**Limits and scaling of the Fermi–Omont shift**

Use atomic units (ħ = mₑ = e = 1) and one electron–atom spin channel. A ground-state atom sits at R from the ion, with R < 2n*². First-order perturbation of an isolated nS level gives

V(R) = 2π aₛ(k)|ψ(R)|² + 6π aₚ³(k)|∇ψ(R)|²,
k²/2 = 1/R − 1/(2n*²), aₛ = −tan δ₀/k, aₚ³ = −tan δ₁/k³.

Dimensions: aₛ|ψ|² and aₚ³|∇ψ|² are both inverse squared lengths; the factor ħ²/mₑ makes them energies.

**1. Momentum**

At the edge, R = 2n*²(1 − ε) gives k ≈ (√ε/n*)(1 + ε/2). Deep inside, R ≪ n*² gives k ≈ √(2/R)[1 − R/(4n*²)].

*Predict: as k → 0, does the p-wave term vanish faster than the s-wave correction?*

No. To first order, the polarisation tail −α/(2r⁴) gives, for l ≥ 1,

tan δₗ = αk² ∫₀^∞ jₗ(x)²/x² dx = παk²/[(2l−1)(2l+1)(2l+3)].

For l = 0, the zero-energy part is absorbed into a = aₛ(0), and j₀² − 1 replaces j₀². Hence

aₛ ≈ a + παk/3, aₚ³ ≈ −πα/(15k).

Averaged over radial oscillations, |∇ψ|² = k²|ψ|², so both corrections are linear in k. The s-wave correction matches |a| at k₀ = 3|a|/(πα).

**2. Principal quantum number**

Classical radial motion gives the probability dR/(πn*³k), hence ⟨k⟩ = 2/(πn*) and a mean |ψ|² = 1/(4π²n*³kR²). At R = n*², the leading shift is V_S = a/(2πn*⁶).

*Predict: what power of n governs a degenerate hydrogenic manifold?*

The s-wave matrix has rank one, so one trilobite state takes 2πaₛ Σ|ψₙₗₘ(R)|². Phase space holds k/(2π²) states per volume and energy; multiplying by the level spacing 1/n³ gives

V_T = ak/(πn³), which is a/(πn⁴) at R = n².

For n = n*, this exceeds V_S by 2n². Since |V_T| divided by the spacing is |a|k/π, isolating the manifold requires k ≪ π/|a|.

**3. Density**

For uniform density ρ, integrating V over R gives Δ = 2πρa at leading order. Inserting ⟨k⟩ adds 2α/(3n*) to a from s waves and −2α/(5n*) from p waves:

Δₛ₊ₚ = 2πρ[a + 4α/(15n*)].

The two terms match at n* = 4α/(15|a|).

*Predict: what do the waves with l ≥ 2 do?*

Each wave adds −2πρ(2l+1)⟨tan δₗ/k⟩. Because Σ 1/[(2l−1)(2l+3)] = 1/3 over l ≥ 1, they complete the cancellation of the s-wave correction. The 1/n* term comes from truncation at p waves; 2πρa remains through this order.

The orbit holds N = (4π/3)(2n*²)³ρ atoms on average. For uncorrelated positions it is occupied with probability 1 − e^(−N): N − N²/2 for small N, and near 1 for large N. The crossover N = 1 lies at n* = [3/(4πρ)]^(1/6)/√2.

**4. A model Rb nS atom in a condensate**

Assume n* = 110, a = −16 a₀, α = 320 atomic units and ρ = 10¹⁴ cm⁻³. For the trilobite, assume a hydrogenic manifold with n = n*.

- Edge radius: 1.28 μm
- Momentum crossover: k₀ = 0.0477, at R = 847 a₀
- V_S/h at R = n*²: −9.46 kHz
- V_T/h at R = n²: −229 MHz
- Mean shift Δ/h: −9.80 MHz
- Size of the s+p correction relative to |a|: 4.8 percent, with crossover at n* = 5.3
- Atoms in the orbit: N = 880, with N = 1 at n* = 35.5

*Predict: what happens to N and Δ if n* doubles at fixed ρ?* N grows by 2⁶, while the leading Δ stays fixed.

How much does stopping at s or p waves change the mean shift as n* grows? The plot shows Δ/h through order 1/n* against n*, with a = −16 a₀, α = 320 atomic units and ρ = 10¹⁴ cm⁻³ held fixed. The s-wave result is the least negative, adding p waves closes more than half of its gap to the constant all-wave value, and both truncated results approach that value as n* increases.

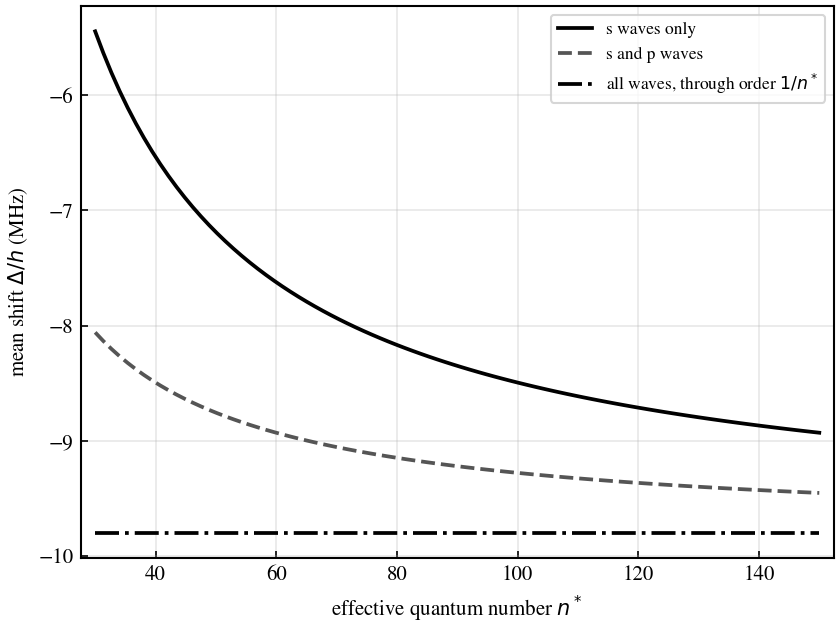

